## Meyer gate capacitances of a long FinFET

In the model used here, the gate charge of a long FinFET depends on two voltages, gate to source and gate to drain. Its two partial derivatives are the Meyer capacitances $C_{gs}$ and $C_{gd}$. They are derived here for an n-channel silicon FinFET whose gate controls both sidewalls of the fin.

### Geometry, conventions and premises

The fin has height $H$ and gate length $L$. The coordinate $y$ runs along the fin from the source, $y=0$, to the drain, $y=L$. One gate electrode covers the two sidewalls through an insulator of thickness $t$ and permittivity $\varepsilon$. The insulator on top of the fin is taken to be so thick that its capacitance can be dropped. The gated area is then $2HL$, and with $c=\varepsilon/t$ the capacitance per unit sidewall area, the total insulator capacitance is

$$C = 2HLc = \frac{2HL\varepsilon}{t}.$$

Since $C$ covers both sidewalls, no further factor of two enters below.

Voltages $V_{GS}$, $V_{GD}$ and $V_{DS}$ are first-named terminal minus second-named terminal, so that $V_{GD}=V_{GS}-V_{DS}$. The drain current $I$ is positive when it flows from drain to source inside the fin. The premises are as follows.

1. **Gradual channel.** At each $y$ the insulator acts as a parallel-plate capacitor, and the lateral field does not enter the local charge balance.
2. **Strong inversion.** The surface potential is $\psi_0+V(y)$, where $\psi_0$ is a constant and $V(y)$ is the channel potential relative to the source, with $V(0)=0$ and $V(L)=V_{DS}$.
3. **No body charge.** Dopant charge in the fin and fixed charge in the insulator are neglected, so electrons balance the whole gate charge.
4. **Drift with constant mobility.** Electrons move with mobility $\mu$ in the lateral field $-\mathrm dV/\mathrm dy$, which is the same over the cross-section of the fin. Diffusion is neglected.
5. **Long channel.** The threshold voltage $V_T$ does not depend on $V_{DS}$, and in saturation the pinched-off region has zero length.
6. **Quasi-static operation.** At every instant the charge profile is the steady-state profile that belongs to the terminal voltages of that instant.

Overlap and fringe capacitances are left out, so the results describe the intrinsic channel.

### The local charge

Let $V_{FB}$ be the flat-band voltage. The voltage across the insulator at position $y$ is the gate voltage less the flat-band voltage and the surface potential:

$$V_{ox}(y)=V_{GS}-V_{FB}-\psi_0-V(y).$$

With the definition $V_T=V_{FB}+\psi_0$, the gate charge per unit sidewall area is

$$q(y)=c\,V_{ox}(y)=c\,u(y),\qquad u(y)=V_{GS}-V_T-V(y).$$

The quantity $u$ is the local overdrive. By premise 3 the electron charge per unit sidewall area is $-c\,u(y)$.

At the two ends of the channel the overdrive takes the values

$$u(0)=V_{GS}-V_T\equiv a,\qquad u(L)=V_{GS}-V_{DS}-V_T=V_{GD}-V_T\equiv b.$$

Both $a$ and $b$ are taken positive until saturation is treated. The source end thus depends on $V_{GS}$ and the drain end on $V_{GD}$, which makes $a$ and $b$ the natural independent variables.

### The overdrive profile

The electrons on the two sidewalls carry the charge $2Hc\,u$ per unit length of channel. Their velocity toward the drain is $\mu\,\mathrm dV/\mathrm dy$. Since they are negative, the current they carry flows from drain to source:

$$I=2H\mu c\,u\,\frac{\mathrm dV}{\mathrm dy}.$$

At fixed terminal voltages $\mathrm du/\mathrm dy=-\mathrm dV/\mathrm dy$, hence

$$I=-2H\mu c\,u\,\frac{\mathrm du}{\mathrm dy}=-H\mu c\,\frac{\mathrm d(u^2)}{\mathrm dy}.$$

In the steady state no charge accumulates, so $I$ is the same at every $y$. The derivative of $u^2$ is therefore constant, and $u^2$ falls linearly from $a^2$ to $b^2$. With $s=y/L$,

$$u(s)=\sqrt{a^2(1-s)+b^2s}.$$

The positive root is required because the channel holds electrons. Inserting the slope $(b^2-a^2)/L$ gives the current

$$I=\frac{H\mu c}{L}\,(a^2-b^2).$$

### The total gate charge

The gate charge is the integral of $c\,u$ over both sidewalls:

$$Q_G=2Hc\int_0^L u\,\mathrm dy=C\int_0^1 u(s)\,\mathrm ds.$$

For $a\neq b$ the integration variable can be changed from $s$ to $u$. Differentiating $u^2=a^2-(a^2-b^2)s$ gives

$$2u\,\mathrm du=-(a^2-b^2)\,\mathrm ds,\qquad \mathrm ds=-\frac{2u\,\mathrm du}{a^2-b^2}.$$

The limits $s=0$ and $s=1$ become $u=a$ and $u=b$. The minus sign reverses them, so that

$$Q_G=\frac{2C}{a^2-b^2}\int_b^a u^2\,\mathrm du=\frac{2C}{3}\,\frac{a^3-b^3}{a^2-b^2}.$$

Numerator and denominator share the factor $a-b$:

$$a^3-b^3=(a-b)(a^2+ab+b^2),\qquad a^2-b^2=(a-b)(a+b).$$

Cancelling it yields

$$\boxed{Q_G=\frac{2C}{3}\,\frac{a^2+ab+b^2}{a+b}}$$

For $a=b$ the overdrive is uniform and the integral gives $Q_G=Ca$ directly. The boxed expression has the same value there, since $\tfrac23\cdot 3a^2/(2a)=a$. It therefore holds for all positive $a$ and $b$, including $V_{DS}=0$, and it can be differentiated at $a=b$.

### Definition of the two capacitances

By premise 6, $Q_G$ depends on time through $V_{GS}$ and $V_{GD}$. The chain rule gives the current into the gate:

$$i_G=\frac{\mathrm dQ_G}{\mathrm dt}=C_{gs}\frac{\mathrm dV_{GS}}{\mathrm dt}+C_{gd}\frac{\mathrm dV_{GD}}{\mathrm dt},$$

with

$$C_{gs}=\left.\frac{\partial Q_G}{\partial V_{GS}}\right|_{V_{GD}},\qquad C_{gd}=\left.\frac{\partial Q_G}{\partial V_{GD}}\right|_{V_{GS}}.$$

This is the gate current of two capacitors, one from gate to source and one from gate to drain. The variable held fixed matters. Holding $V_{GD}$ fixed while $V_{GS}$ changes means moving the source potential with gate and drain at rest. If $V_{DS}$ is held fixed instead, both gate voltages change by the same amount, and the derivative is the sum $C_{gs}+C_{gd}$.

Since $V_T$ is constant, $\partial/\partial V_{GS}=\partial/\partial a$ at fixed $b$, and $\partial/\partial V_{GD}=\partial/\partial b$ at fixed $a$.

### Differentiation

The quotient rule gives

$$\frac{\partial}{\partial a}\,\frac{a^2+ab+b^2}{a+b}=\frac{(2a+b)(a+b)-(a^2+ab+b^2)}{(a+b)^2}.$$

The first product in the numerator is $2a^2+3ab+b^2$. After the subtraction $a^2+2ab$ remains, which equals $(a+b)^2-b^2$. The derivative is thus $1-b^2/(a+b)^2$.

The charge is unchanged when $a$ and $b$ are interchanged, so the derivative with respect to $b$ follows by the same interchange. The Meyer capacitances are

$$\boxed{C_{gs}=\frac{2C}{3}\left[1-\frac{b^2}{(a+b)^2}\right],\qquad C_{gd}=\frac{2C}{3}\left[1-\frac{a^2}{(a+b)^2}\right]}$$

with $a=V_{GS}-V_T$ and $b=V_{GD}-V_T$. In terms of the drain voltage, $b=a-V_{DS}$ and $a+b=2a-V_{DS}$, so that

$$C_{gs}=\frac{2C}{3}\left[1-\left(\frac{a-V_{DS}}{2a-V_{DS}}\right)^2\right],\qquad C_{gd}=\frac{2C}{3}\left[1-\left(\frac{a}{2a-V_{DS}}\right)^2\right].$$

### Zero drain voltage and saturation

**Zero drain voltage.** With $a=b$ both fractions in the boxed result equal $1/4$, and

$$C_{gs}=C_{gd}=\frac{2C}{3}\cdot\frac34=\frac C2.$$

The sum is $C$, the capacitance of both sidewalls.

**Saturation.** As $V_{DS}$ rises at fixed $V_{GS}$, $b$ falls and reaches zero at $V_{DS}=a$. For larger $V_{DS}$, premise 5 keeps the overdrive at the end of the channel at zero, and the pinched-off region adds no gate charge. The profile is then $u=a\sqrt{1-s}$, and

$$Q_G=Ca\int_0^1\sqrt{1-s}\,\mathrm ds=\frac{2C}{3}\,a.$$

This charge no longer depends on $V_{GD}$. Differentiation gives

$$C_{gs}=\frac{2C}{3},\qquad C_{gd}=0.$$

The boxed formulas approach the same values as $b\to0$ from above, so both capacitances are continuous at the onset of saturation.

**Between the limits.** Let $r=b/a$, which falls from 1 to 0 as $V_{DS}$ rises from zero to $a$. Then

$$C_{gs}=\frac{2C}{3}\left[1-\left(\frac{r}{1+r}\right)^2\right],\qquad C_{gd}=\frac{2C}{3}\left[1-\frac{1}{(1+r)^2}\right].$$

The ratio $r/(1+r)$ falls with $r$, so $C_{gs}$ rises steadily from $C/2$ to $2C/3$. The term $1/(1+r)^2$ grows as $r$ falls, so $C_{gd}$ drops steadily from $C/2$ to zero.

The capacitance divided by $C$ is plotted for $C_{gs}$ and $C_{gd}$ against $V_{DS}/a$, with $V_{GS}$ and hence $a$ held fixed. The two curves start together at 1/2 and separate as the drain voltage rises. From the onset of saturation at $V_{DS}=a$ they stay constant, $C_{gs}/C$ at 2/3 and $C_{gd}/C$ at zero.

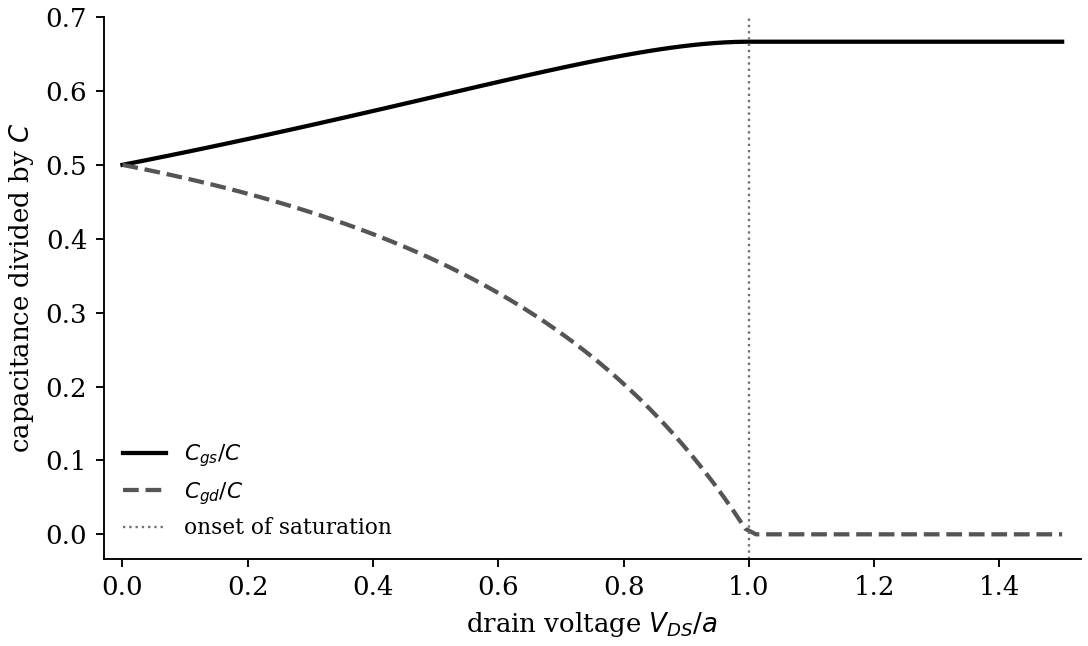

### Where the charge changes along the channel

The same capacitances follow from the local response of the profile. Differentiating $u^2=a^2(1-s)+b^2s$ at fixed $s$ gives

$$\frac{\partial u}{\partial a}=\frac{a(1-s)}{u},\qquad \frac{\partial u}{\partial b}=\frac{bs}{u}.$$

Since $Q_G=C\int_0^1u\,\mathrm ds$, the capacitances are averages of these responses:

$$C_{gs}=C\int_0^1\frac{a(1-s)}{u}\,\mathrm ds,\qquad C_{gd}=C\int_0^1\frac{bs}{u}\,\mathrm ds.$$

At zero drain voltage $u=a=b$, and the responses are $1-s$ and $s$. A small change of $V_{GS}$ at fixed $V_{GD}$ therefore acts fully at the source end and not at all at the drain end. Its average over the channel is one half, which explains the equal split of $C$. In saturation the response to $a$ is $\sqrt{1-s}$, whose average is $2/3$.

A second check uses the scaling of the charge. Multiplying $a$ and $b$ by a common factor multiplies $Q_G$ by that factor. Euler's theorem for homogeneous functions of degree one then requires

$$Q_G=a\,C_{gs}+b\,C_{gd}.$$

The boxed capacitances satisfy this relation, because

$$a(a^2+2ab)+b(b^2+2ab)=(a+b)(a^2+ab+b^2).$$

### Numerical illustration

Consider a model silicon FinFET with assumed fin height $H=$ 40 nm, assumed gate length $L=$ 1000 nm, and a gate insulator of assumed thickness 2 nm and assumed relative permittivity 4. The threshold voltage is assumed to be 0.4 V. The device is biased at $V_{GS}=$ 1.0 V and $V_{DS}=$ 0.3 V.

The area of both sidewalls is $2HL=$ 8.00 × 10⁴ nm², and the insulator capacitance is $C=$ 1.42 × 10⁻¹⁵ F. The end overdrives are

- $a=V_{GS}-V_T=$ 0.600 V,
- $b=V_{GS}-V_{DS}-V_T=$ 0.300 V.

Both are positive, so the transistor is not saturated and the boxed formulas apply:

| Quantity | Value | Fraction of $C$ |
|---|---|---|
| $C_{gs}$ | 8.40 × 10⁻¹⁶ F | 0.593 |
| $C_{gd}$ | 5.25 × 10⁻¹⁶ F | 0.370 |
| $C_{gs}+C_{gd}$ | 1.36 × 10⁻¹⁵ F | 0.963 |

The gate charge is $Q_G=$ 6.61 × 10⁻¹⁶ C.

Now let the drain voltage rise by $\delta=$ 0.01 V with $V_{GS}$ fixed, so that $b$ falls by $\delta$. The capacitance predicts a loss of gate charge $C_{gd}\,\delta=$ 5.25 × 10⁻¹⁸ C. Evaluating the charge formula before and after the step gives a loss of 5.20 × 10⁻¹⁸ C. The linear estimate is the larger one because $C_{gd}$ itself falls during the step. From

$$\frac{\partial C_{gd}}{\partial b}=\frac{4Ca^2}{3(a+b)^3}$$

the loss to second order in $\delta$ is

$$C_{gd}\,\delta-\frac{2Ca^2\delta^2}{3(a+b)^3},$$

which amounts to 5.20 × 10⁻¹⁸ C.